\section*{When does an equilibrium groove pierce a thin film?}

\textbf{Lecturer:} Here is the problem. A gold film on oxidised silicon has mean thickness $h=20$~nm. We model one of its grains as a disc of fixed radius $R$, bounded by a vertical wall. The surface energy is isotropic, with the assumed value $\gamma_s=1.4$~J/m$^2$, and the grain-boundary energy has the assumed value $\gamma_b=0.4$~J/m$^2$. Atoms move over the top of the grain until the energy is least, and the grain keeps its volume. Elastic energy is left out.

\begin{enumerate}
\item[(a)] Find the slope angle $q$ of the surface at the grain edge, measured from the substrate plane.
\item[(b)] Find the radius $R_c$ from which the edge groove reaches the oxide.
\item[(c)] Find the edge and centre thickness of a grain with $R=300$~nm.
\item[(d)] Decide whether a grain with $R=800$~nm is pierced, and find the mean thickness at which its equilibrium groove would just touch the oxide.
\item[(e)] Compare $R_c$ with its small-angle estimate.
\end{enumerate}

Since both energies are assumed, the numbers belong to this model film.

\textbf{Student:} Before we start: why is there no energy for the oxide, or for the interface between gold and oxide?

\textbf{Lecturer:} As long as the film covers the oxide, the interface under the grain has the fixed area $\pi R^2$. Its energy is a constant and drops out of the minimisation. Two terms can change: the area of the top surface and the height of the boundary wall.

\subsection*{The shape of the top}

\textbf{Student:} I have seen the top drawn as a spherical cap. Why not a parabola, or a flat top with a groove at the rim?

\textbf{Lecturer:} Hold the edge thickness $e$ fixed for the moment. Then the wall is fixed too, and we need the smallest top surface at given volume. Let $z(r)$ be the height of an axisymmetric, single-valued top. With a Lagrange multiplier $\kappa$ for the volume, we make
\begin{equation}
\int_0^R r\left[\sqrt{1+z'^2}-\kappa z\right]dr
\end{equation}
stationary. The Euler--Lagrange equation is
\begin{equation}
\frac{d}{dr}\left(\frac{r z'}{\sqrt{1+z'^2}}\right)=-\kappa r .
\end{equation}
The bracket vanishes at $r=0$, so one integration gives
\begin{equation}
\frac{-z'}{\sqrt{1+z'^2}}=\frac{\kappa r}{2}.
\end{equation}
The left side is the sine of the downward slope angle. A sine proportional to $r$ belongs to a sphere centred on the axis, with radius $\rho=2/\kappa$. For $\kappa=0$ the top is flat.

\textbf{Student:} Stationary could still mean a maximum.

\textbf{Lecturer:} Here it can't. The function $\sqrt{1+p^2}$ is convex in $p$, and the volume constraint is linear in $z$. A stationary profile of such a problem is a minimum. So for each edge thickness the best top is a spherical cap, and one number is left to vary.

\subsection*{Geometry of the cap}

\textbf{Lecturer:} Let the cap rise by $d$ from edge to centre, and let $\theta$ be its edge slope angle. Define $t=d/R$. The sphere gives $R^2=2\rho d-d^2$, hence
\begin{equation}
\sin\theta=\frac{R}{\rho}=\frac{2t}{1+t^2},\qquad t=\tan\frac{\theta}{2}.
\end{equation}
A slice at depth $s$ below the apex has squared radius $2\rho s-s^2$. The cap volume is therefore
\begin{equation}
V=\pi\int_0^d(2\rho s-s^2)\,ds=\frac{\pi d}{6}\left(3R^2+d^2\right),
\end{equation}
and its curved area is
\begin{equation}
A=2\pi\rho d=\pi R^2(1+t^2).
\end{equation}

\textbf{Student:} Where does the metal in the cap come from?

\textbf{Lecturer:} From the edge. The grain consists of a cylinder of height $e$ with the cap on top, and its volume stays $\pi R^2h$:
\begin{equation}
\pi R^2h=\pi R^2e+V .
\end{equation}
Dividing by $\pi R^2$ gives
\begin{equation}
e=h-R\left(\frac{t}{2}+\frac{t^3}{6}\right).
\end{equation}
A steeper cap means a thinner edge.

\subsection*{The edge angle}

\textbf{Student:} I would now write the energy as $\gamma_sA$ plus $\gamma_b$ times the wall area $2\pi Re$. Do you agree?

\textbf{Lecturer:} Not with the second term. The wall separates two grains. We take the neighbour's surface to meet it at the same height and with the mirror-image slope, so each side is charged half of the boundary energy:
\begin{equation}
E=\gamma_sA+\frac{\gamma_b}{2}\,2\pi Re .
\end{equation}
Insert $A$ and $e$:
\begin{equation}
\frac{E}{\pi R^2}=\gamma_s(1+t^2)+\gamma_b\left(\frac{h}{R}-\frac{t}{2}-\frac{t^3}{6}\right).
\end{equation}
Now differentiate:
\begin{equation}
\frac{1}{\pi R^2}\frac{dE}{dt}=2\gamma_st-\frac{\gamma_b}{2}(1+t^2)
=(1+t^2)\left(\gamma_s\sin\theta-\frac{\gamma_b}{2}\right).
\end{equation}
For $\gamma_b<2\gamma_s$ and slopes below $90^\circ$, the energy falls while $\sin\theta$ is below $\gamma_b/(2\gamma_s)$ and rises beyond it. The minimum lies at $\theta=q$, with
\begin{equation}
\sin q=\frac{\gamma_b}{2\gamma_s}.
\end{equation}

\textbf{Student:} That is a force balance: two surfaces pull up with $2\gamma_s\sin q$, and the boundary pulls down with $\gamma_b$.

\textbf{Lecturer:} Yes, and the energy route has delivered it without a separate assumption. For part (a),
\begin{equation}
\sin q=\frac{0.4\ \mathrm{J/m^2}}{2\times 1.4\ \mathrm{J/m^2}}=0.143,
\qquad q=0.143\ \mathrm{rad}=8.21^\circ .
\end{equation}

\subsection*{The piercing condition}

\textbf{Lecturer:} From here on, $t$ stands for its equilibrium value $\tan(q/2)$. The groove reaches the oxide when the volume balance leaves no edge thickness, $e\le0$:
\begin{equation}
\frac{h}{R}\le f(q),\qquad f(q)=\frac{t}{2}+\frac{t^3}{6},\qquad t=\tan\frac{q}{2}.
\end{equation}

\textbf{Student:} This says that large grains are pierced and small ones are not. A film with large grains has less boundary. Shouldn't it be safer?

\textbf{Lecturer:} Look at what the energies fix. They fix the angle, not the depth. At a fixed angle, a cap on a wider base is taller in proportion, and it takes more metal per unit area from the edge. The edge sinks below the original flat surface by
\begin{equation}
h-e=R\,f(q),
\end{equation}
which is proportional to $R$. Fewer boundaries per area go with deeper equilibrium grooves.

\textbf{Student:} Then the numbers for part (b), please.

\textbf{Lecturer:} First the two pure numbers:
\begin{equation}
t=\tan\frac{q}{2}=0.07180,\qquad f(q)=0.03596.
\end{equation}
Then the critical radius:
\begin{equation}
R_c=\frac{h}{f(q)}=\frac{20\ \mathrm{nm}}{0.03596}=556.2\ \mathrm{nm}.
\end{equation}
This is a radius, so the critical grain diameter is 1112~nm.

\subsection*{Two grains}

\textbf{Student:} For part (c) the radius is 300~nm, which is below $R_c$. So the edge should survive.

\textbf{Lecturer:} It does. The edge thickness is
\begin{equation}
e=20\ \mathrm{nm}-300\ \mathrm{nm}\times 0.03596=9.21\ \mathrm{nm}.
\end{equation}
The centre is higher than the edge by $d=Rt$:
\begin{equation}
e+Rt=9.21\ \mathrm{nm}+21.5\ \mathrm{nm}=30.8\ \mathrm{nm}.
\end{equation}
The edge is thinner than the mean thickness and the centre is thicker, as volume conservation demands.

\textbf{Student:} With $R=800$~nm the same formula gives me
\begin{equation}
e=20\ \mathrm{nm}-800\ \mathrm{nm}\times 0.03596=-8.77\ \mathrm{nm}.
\end{equation}
A negative thickness is nonsense. Has the theory failed?

\textbf{Lecturer:} The negative sign tells you that the covered equilibrium does not exist. Follow the energy instead of the final formula. Start with a flat top, $\theta=0$, and let the cap steepen. The derivative of $E$ is negative until $\theta$ reaches $q$, so the energy keeps falling. But the edge reaches the oxide when
\begin{equation}
\frac{1}{2}\tan\frac{\theta_0}{2}+\frac{1}{6}\tan^3\frac{\theta_0}{2}=\frac{h}{R},
\end{equation}
and for this grain the root is $\theta_0=5.72^\circ$. That is smaller than $q=8.21^\circ$. The groove touches the oxide while the energy is still going down. The grain is pierced.

\textbf{Student:} And after that? Does the metal retract?

\textbf{Lecturer:} Our energy can't answer that. Once oxide is exposed, the interface area changes, and the energies of the bare oxide and of the interface enter. I dropped them because the area was constant. The piercing condition needs $\gamma_s$ and $\gamma_b$; the motion of an exposed edge needs more data.

\textbf{Student:} How thick would the film have to be for this grain?

\textbf{Lecturer:} Set $e=0$ and solve for the mean thickness:
\begin{equation}
h_c=R\,f(q)=800\ \mathrm{nm}\times 0.03596=28.8\ \mathrm{nm}.
\end{equation}
At this thickness the equilibrium groove just touches the oxide. A thicker film keeps it covered. That completes part (d).

\subsection*{The small-angle form}

\textbf{Student:} Could I have skipped the tangents? For small $q$ I put $t\approx q/2$ and drop the cube.

\textbf{Lecturer:} Then $f(q)\approx q/4$, and the condition becomes
\begin{equation}
\frac{R}{h}\gtrsim\frac{4}{q}\qquad(q\ \text{in radians}).
\end{equation}
For our film the estimate is
\begin{equation}
R\approx\frac{4h}{q}=\frac{4\times 20\ \mathrm{nm}}{0.1433}=558.1\ \mathrm{nm},
\end{equation}
which is 0.34\% above $R_c$.

\textbf{Student:} Above, so it errs on the dangerous side. Is that an accident of these numbers?

\textbf{Lecturer:} No. For $0<q<90^\circ$ we have $\tan(q/2)>q/2$, and the cubic term is positive. Hence
\begin{equation}
f(q)>\frac{q}{4},\qquad R_c=\frac{h}{f(q)}<\frac{4h}{q}.
\end{equation}
A grain whose radius lies between $R_c$ and $4h/q$ is pierced, although the small-angle estimate would pass it as covered. Near the threshold, use the full expression.

Grain-boundary energy $\gamma_b$ runs along the horizontal axis of the plot, with $h=20$~nm and $\gamma_s=1.4$~J/m$^2$ held fixed; grains above the curve of $R_c$ are pierced. At our value of $\gamma_b$ this curve passes between the two grains of parts (c) and (d), and the small-angle estimate lies almost on top of it. Towards large $\gamma_b$ both thresholds fall, and the estimate separates visibly upwards from $R_c$.

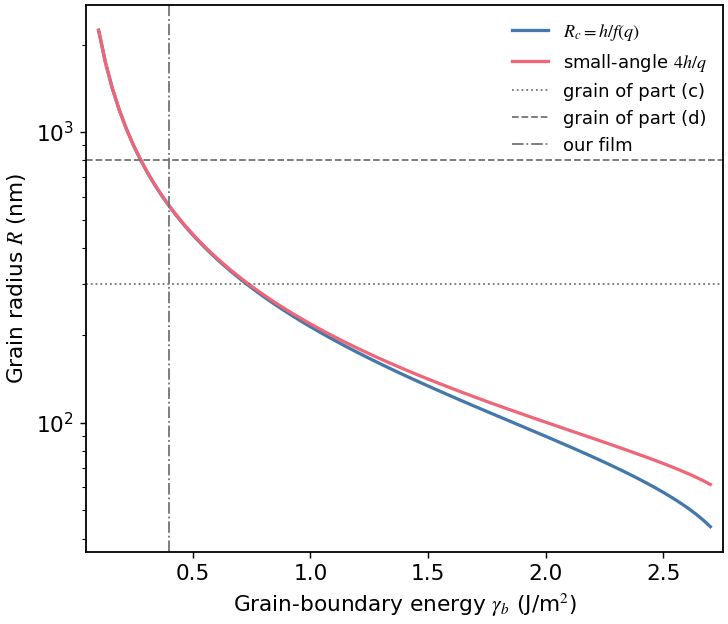

\textbf{Student:} Let me collect the answers. The edge angle is 8.21$^\circ$, and grooves pierce from $R_c=556.2$~nm. The grain of radius 300~nm keeps 9.21~nm at its edge and has 30.8~nm at its centre. The grain of radius 800~nm is pierced, and its touching thickness is 28.8~nm. The small-angle threshold is 558.1~nm.

\textbf{Lecturer:} Correct, for circular grains of fixed radius and volume, isotropic surface energy, mirror-image slopes at a vertical boundary, and no elastic energy.